\section*{Critical amorphisation dose and limiting temperature (Morehead--Crowder model)}

An ion that enters a crystal leaves a cylinder of damage along its path. If the crystal is warm, mobile defects escape from the rim of this cylinder, and a thinner amorphous core remains. More ions are then needed to cover the surface with cores. At the limiting temperature $T_\infty$ the core vanishes and the required dose diverges. This page derives both quantities.

\subsection*{Quantities and premises}

The dose $\Phi$ is the number of ions per unit area. The nuclear stopping $S_n>0$ is the energy that one ion gives to atomic collisions per unit path length, taken in the thin layer under study. $T$ is the absolute temperature of the crystal during implantation and $k$ is Boltzmann's constant. The model rests on six premises.

\begin{enumerate}
\item The ions arrive at normal incidence, independently of each other and uniformly over the surface. Each track is straight within the layer.
\item The energy $S_n$ per unit length is spread evenly over a circular cylinder, with a fixed energy density $w$ that does not depend on $S_n$ or $T$. Without defect loss the whole cylinder becomes amorphous.
\item After the impact, defects are mobile for a time $\tau$. Their diffusion coefficient is $D=D_0\exp(-U/kT)$ with migration energy $U>0$. The quantities $\tau$, $D_0$ and $U$ do not depend on $T$ or $S_n$.
\item Defects that reach the edge of the cylinder are lost. Material becomes amorphous where the defect concentration after the time $\tau$ is still at least a fraction $\theta$ of its initial value, with $0<\theta<1$ fixed.
\item The thickness of the lost rim is calculated as for a flat edge, and this law is used for every thickness up to the cylinder radius.
\item The lost rim returns to perfect crystal before another ion arrives nearby. An amorphous core, once formed, stays.
\end{enumerate}

Premise 5 is a geometrical simplification. A later section replaces it by diffusion in the full cylinder and shows which parts of the result survive.

\subsection*{Step 1: the cylinder before defect loss}

Let the cylinder have radius $R_0$ and cross-section $A_0=\pi R_0^2$. A unit length of it has volume $A_0$ per unit length and holds the energy $wA_0$ per unit length. By premise 2 this equals $S_n$, so
\begin{equation}
A_0=\frac{S_n}{w},\qquad R_0=\sqrt{\frac{S_n}{\pi w}} .
\label{eq:r0}
\end{equation}
The area is proportional to $S_n$, and the radius to $S_n^{1/2}$. This square root is the origin of the factor $S_n^{-1/2}$ in the final formula.

\subsection*{Step 2: the lost rim}

Let $z$ be the distance from the edge into the damaged region. For a flat edge the defect concentration $c(z,t)$ obeys
\begin{equation}
\frac{\partial c}{\partial t}=D\,\frac{\partial^2 c}{\partial z^2},\qquad
c(z,0)=c_0,\qquad c(0,t)=0 .
\end{equation}
The solution that stays bounded is
\begin{equation}
c(z,t)=c_0\,\operatorname{erf}\!\left(\frac{z}{2\sqrt{Dt}}\right).
\label{eq:erf}
\end{equation}
To verify it, set $v=z/(2\sqrt{Dt})$. Since $\operatorname{erf}'(v)=2e^{-v^2}/\sqrt{\pi}$, both sides of the diffusion equation equal $-c_0\,v\,e^{-v^2}/(\sqrt{\pi}\,t)$. At $z=0$ the error function is zero, and for $t\to0$ at fixed $z>0$ it tends to one, so the boundary and initial conditions hold as well.

The inner boundary of the lost rim lies where $c=\theta c_0$ at $t=\tau$. Let $\eta$ be the positive number with $\operatorname{erf}(\eta)=\theta$. The rim thickness is then
\begin{equation}
\delta=2\eta\sqrt{D\tau}=L\,e^{-U/(2kT)},\qquad L=2\eta\sqrt{D_0\tau}.
\label{eq:delta}
\end{equation}
The exponent contains $U/2$ because a diffusion length is proportional to the square root of the diffusion coefficient. The length $L$ does not depend on temperature or on $S_n$.

\subsection*{Step 3: the surviving core}

For $\delta<R_0$ a core of radius $R_c=R_0-\delta$ remains. It is useful to measure the rim in units of the cylinder radius:
\begin{equation}
\xi=\frac{\delta}{R_0}
=L\sqrt{\frac{\pi w}{S_n}}\;e^{-U/(2kT)}
=K\,S_n^{-1/2}\,e^{-U/(2kT)},\qquad K=L\sqrt{\pi w}.
\label{eq:xi}
\end{equation}
The core area follows as
\begin{equation}
A_c=\pi R_0^2(1-\xi)^2=A_0(1-\xi)^2,\qquad 0\le\xi<1 .
\label{eq:ac}
\end{equation}
For $\xi\ge1$ the rim takes up the whole cylinder, and $A_c=0$.

The constant $K$ has the unit of the square root of energy per length. Its square, $K^2=\pi L^2w$, is the energy per unit length that fills a cylinder of radius $L$ to the density $w$. The condition $K>S_n^{1/2}$ is therefore the same as $L>R_0$.

\subsection*{Step 4: from core area to critical dose}

A point of the layer is amorphous if at least one ion has struck within the distance $R_c$ of it. The mean number of such ions is $\Phi A_c$. By premise 1 their number follows a Poisson distribution, so the probability of no such ion is $e^{-\Phi A_c}$. The amorphous fraction of the area is
\begin{equation}
f=1-e^{-\Phi A_c}.
\label{eq:poisson}
\end{equation}
The critical dose is defined here by $\Phi_cA_c=1$: the areas of all cores, added without regard to overlap, equal the area of the layer. At this dose $f=1-e^{-1}$, which is 63.2\,\%.

A different threshold $f_*$, with $0<f_*<1$, would give the dose $-\ln(1-f_*)/A_c$. This multiplies $\Phi_c$ by the same number at every temperature and every $S_n$. The ratio $\Phi_c/\Phi_0$ and the limiting temperature do not change.

Without defect loss the critical dose is
\begin{equation}
\Phi_0=\frac{1}{A_0}=\frac{w}{S_n}.
\label{eq:phi0}
\end{equation}
With defect loss, equation~(\ref{eq:ac}) gives the first main result:
\begin{equation}
\boxed{\;\Phi_c=\frac{1}{A_c}
=\Phi_0\left[1-K\,S_n^{-1/2}\,e^{-U/(2kT)}\right]^{-2},\qquad \xi<1\;}
\label{eq:main}
\end{equation}
For $T\to0$ the exponential tends to zero and $\Phi_c\to\Phi_0$. To first order in $\xi$ the dose rises as $\Phi_c\approx\Phi_0(1+2\xi)$. The factor 2 appears because the core loses area in proportion to twice its relative loss of radius.

When ions with different $S_n$ are compared, $\Phi_0$ changes too. Inserting equation~(\ref{eq:phi0}) makes the whole dependence visible:
\begin{equation}
\Phi_c=\frac{w}{\left(S_n^{1/2}-K\,e^{-U/(2kT)}\right)^{2}} .
\label{eq:full}
\end{equation}
At a fixed temperature, a larger $S_n$ lowers the critical dose in two ways. Each cylinder starts with a larger area, and the rim takes a smaller share of it. The product $\Phi_cS_n=w(1-\xi)^{-2}$ decreases with $S_n$, so $\Phi_c$ falls faster than $1/S_n$.

\subsection*{Step 5: the limiting temperature}

As $T$ increases, $\xi$ increases continuously from zero towards $K/S_n^{1/2}$. If $K>S_n^{1/2}$, it passes through $\xi=1$ at one finite temperature, which satisfies
\begin{equation}
K\,S_n^{-1/2}\,e^{-U/(2kT_\infty)}=1 .
\end{equation}
Taking the logarithm gives $U/(2kT_\infty)=\ln(K/S_n^{1/2})$, and hence the second main result:
\begin{equation}
\boxed{\;T_\infty=\frac{U}{2k\,\ln\!\left(K/S_n^{1/2}\right)},\qquad K>S_n^{1/2}\;}
\label{eq:tinf}
\end{equation}
The condition on $K$ makes the logarithm positive. The other cases are:
\begin{itemize}
\item For $K<S_n^{1/2}$ the rim is thinner than $R_0$ at every temperature. The critical dose stays finite and tends to $\Phi_0(1-K/S_n^{1/2})^{-2}$ for $T\to\infty$.
\item For $K=S_n^{1/2}$ the dose is finite at every finite temperature and diverges for $T\to\infty$.
\end{itemize}

Above $T_\infty$ the bracket in equation~(\ref{eq:main}) is negative, but its square is positive. The formula would then return a finite dose that has no meaning, since no core exists. Check $T<T_\infty$ before inserting numbers.

\subsection*{Three useful consequences}

\paragraph{Approach to the divergence.} Eliminating $K$ with the condition for $T_\infty$ gives
\begin{equation}
\xi=\exp\!\left[\frac{U}{2k}\left(\frac{1}{T_\infty}-\frac1T\right)\right].
\end{equation}
At $T_\infty$ the slope is $d\xi/dT=U/(2kT_\infty^2)$. Just below $T_\infty$, therefore, $1-\xi\approx U(T_\infty-T)/(2kT_\infty^2)$, and
\begin{equation}
\Phi_c\approx\Phi_0\left[\frac{2kT_\infty^2}{U\,(T_\infty-T)}\right]^2 .
\label{eq:near}
\end{equation}

\paragraph{Effect of the ion.} Equation~(\ref{eq:tinf}) can be written as
\begin{equation}
\frac{1}{T_\infty}=\frac{k}{U}\left(\ln K^2-\ln S_n\right),
\label{eq:line}
\end{equation}
where both logarithms refer to the same unit of energy per length. A plot of $1/T_\infty$ against $\ln S_n$ is a straight line of slope $-k/U$. Two limiting temperatures $T_1$ and $T_2$, for stopping values $S_1$ and $S_2$ in the same crystal, fix the migration energy:
\begin{equation}
U=\frac{k\,\ln(S_2/S_1)}{1/T_1-1/T_2}.
\label{eq:u}
\end{equation}
Differentiating equation~(\ref{eq:line}) also gives $dT_\infty/d\ln S_n=kT_\infty^2/U>0$. Ions with higher nuclear stopping amorphise the crystal up to higher temperatures.

\paragraph{Highest temperature for a given dose.} Suppose a dose $\Phi>\Phi_0$ is prescribed. Setting $\Phi_c=\Phi$ in equation~(\ref{eq:main}) and taking the positive root gives $\xi=1-\sqrt{\Phi_0/\Phi}$. Solving for the temperature yields
\begin{equation}
T_\Phi=\frac{U}{2k\,\ln\!\left[\dfrac{K}{S_n^{1/2}\left(1-\sqrt{\Phi_0/\Phi}\right)}\right]} .
\label{eq:tphi}
\end{equation}
For $K>S_n^{1/2}$ this lies below $T_\infty$ and tends to it as $\Phi\to\infty$.

\subsection*{What changes with diffusion in the full cylinder}

Now drop premise 5 and keep the others. Let $\rho=r/R_0$ be the scaled distance from the axis, $s=Dt/R_0^2$ the scaled time and $F=c/c_0$. Then
\begin{equation}
\frac{\partial F}{\partial s}=\frac1\rho\frac{\partial}{\partial\rho}\left(\rho\frac{\partial F}{\partial\rho}\right),\qquad F(\rho,0)=1,\qquad F(1,s)=0 .
\label{eq:radial}
\end{equation}
By the maximum principle $\partial F/\partial s<0$ inside the cylinder for $s>0$. Integrating equation~(\ref{eq:radial}) from the axis outwards then shows $\partial F/\partial\rho<0$ for $\rho>0$, so the concentration is highest on the axis. The core vanishes when the axis value has dropped to $\theta$. This happens at one scaled time $s_*$, which depends on $\theta$ alone.

The limiting temperature $T_r$ of this version follows from $D\tau=s_*R_0^2$:
\begin{equation}
T_r=\frac{U}{2k\,\ln\!\left(K_r/S_n^{1/2}\right)},\qquad K_r=\sqrt{\frac{\pi wD_0\tau}{s_*}},\qquad K_r>S_n^{1/2}.
\end{equation}
The form of equation~(\ref{eq:tinf}) survives, with $K_r$ in place of $K$. Equations~(\ref{eq:line}) and~(\ref{eq:u}) survive with it.

The law of divergence does change. On the axis the right-hand side of equation~(\ref{eq:radial}) equals $2\,\partial^2F/\partial\rho^2$. Write $\dot F$ for $\partial F/\partial s$ at $\rho=0$, $s=s_*$. Near this point
\begin{equation}
F\approx\theta+\dot F\,(s-s_*)+\tfrac14\dot F\,\rho^2 .
\end{equation}
The core boundary $F=\theta$ lies at $\rho_c^2\approx4(s_*-s)$, where $s$ is now taken at $t=\tau$. The core area is $A_0\rho_c^2$, and $s_*-s$ is proportional to $T_r-T$ close to $T_r$. The critical dose then diverges as $(T_r-T)^{-1}$. The inverse square in equation~(\ref{eq:near}) is thus a consequence of premise 5.

\subsection*{Numerical illustration}

Consider a hypothetical semiconductor with $U=$ 0.1 eV, held at 200 K, and four ions with different $S_n$. The energy density is assumed to be $w=$ 600 eV/nm$^3$, and the length in equation~(\ref{eq:delta}) is assumed to be $L=$ 5 nm. All results below belong to this model, with premise 5 in force. The constant $K$ follows from $K^2=\pi L^2w=$ 4.71 × 10⁴ eV/nm. This exceeds all four values of $S_n$, so each ion has a finite limiting temperature.

Take $S_n=$ 1000 eV/nm first. Equation~(\ref{eq:r0}) gives $R_0=$ 0.728 nm, and equation~(\ref{eq:delta}) gives $\delta=$ 0.275 nm. The core radius is $R_c=$ 0.454 nm. The inverse core area is $\Phi_c=$ 1.55 × 10¹⁴ cm$^{-2}$, compared with $\Phi_0=$ 6.00 × 10¹³ cm$^{-2}$ without defect loss. The same steps for all four ions give:

\begin{center}
\begin{tabular}{lllll}
\hline
$S_n$ (eV/nm) & $\Phi_0$ (cm$^{-2}$) & $\xi$ & $\Phi_c$ (cm$^{-2}$) & $T_\infty$ (K)\\
\hline
250 & 2.40 × 10¹⁴ & 0.755 & 3.98 × 10¹⁵ & 221\\
500 & 1.20 × 10¹⁴ & 0.534 & 5.52 × 10¹⁴ & 255\\
1000 & 6.00 × 10¹³ & 0.377 & 1.55 × 10¹⁴ & 301\\
2000 & 3.00 × 10¹³ & 0.267 & 5.58 × 10¹³ & 367\\
\hline
\end{tabular}
\end{center}

From the first row to the last, $\Phi_0$ falls by a factor of 8, while $\Phi_c$ falls by a factor of 71.4. The difference comes from the rim, which takes a larger share of the narrower cylinder.

Finally, let the dose be fixed at 10¹⁵ cm$^{-2}$ for the ion with $S_n=$ 1000 eV/nm. Equation~(\ref{eq:tphi}) gives $T_\Phi=$ 263 K as the highest temperature at which this dose reaches the critical value. It lies 38.3 K below the limiting temperature of the same ion.

Each curve of $T_\Phi$ against the dose $\Phi$ flattens towards high doses, where even a large increase in dose gains only a few kelvin. The curves follow equation~(\ref{eq:tphi}) for the four ions, with $U=$ 0.1 eV, $w=$ 600 eV/nm$^3$ and $L=$ 5 nm held fixed. The horizontal line marks $T_\infty=$ 301 K for $S_n=$ 1000 eV/nm, which the curve of this ion approaches from below.

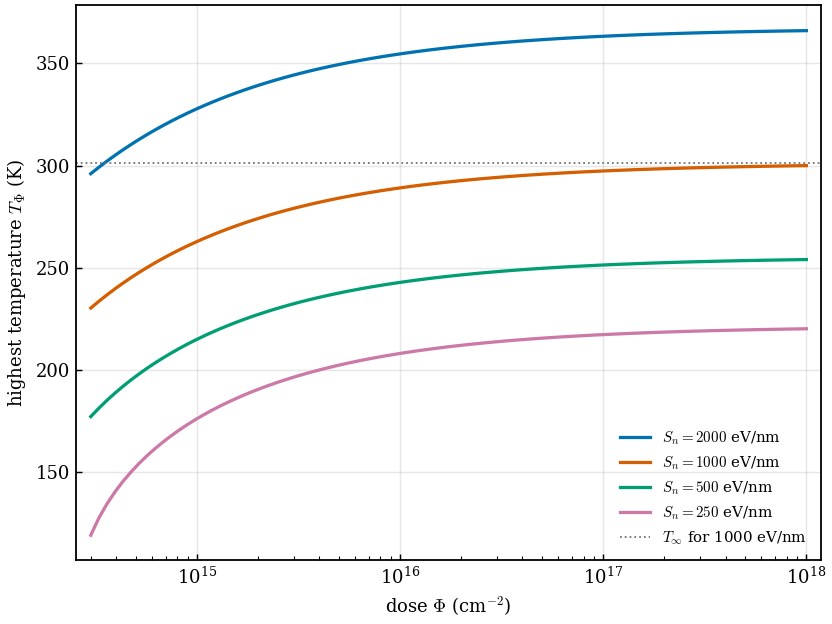

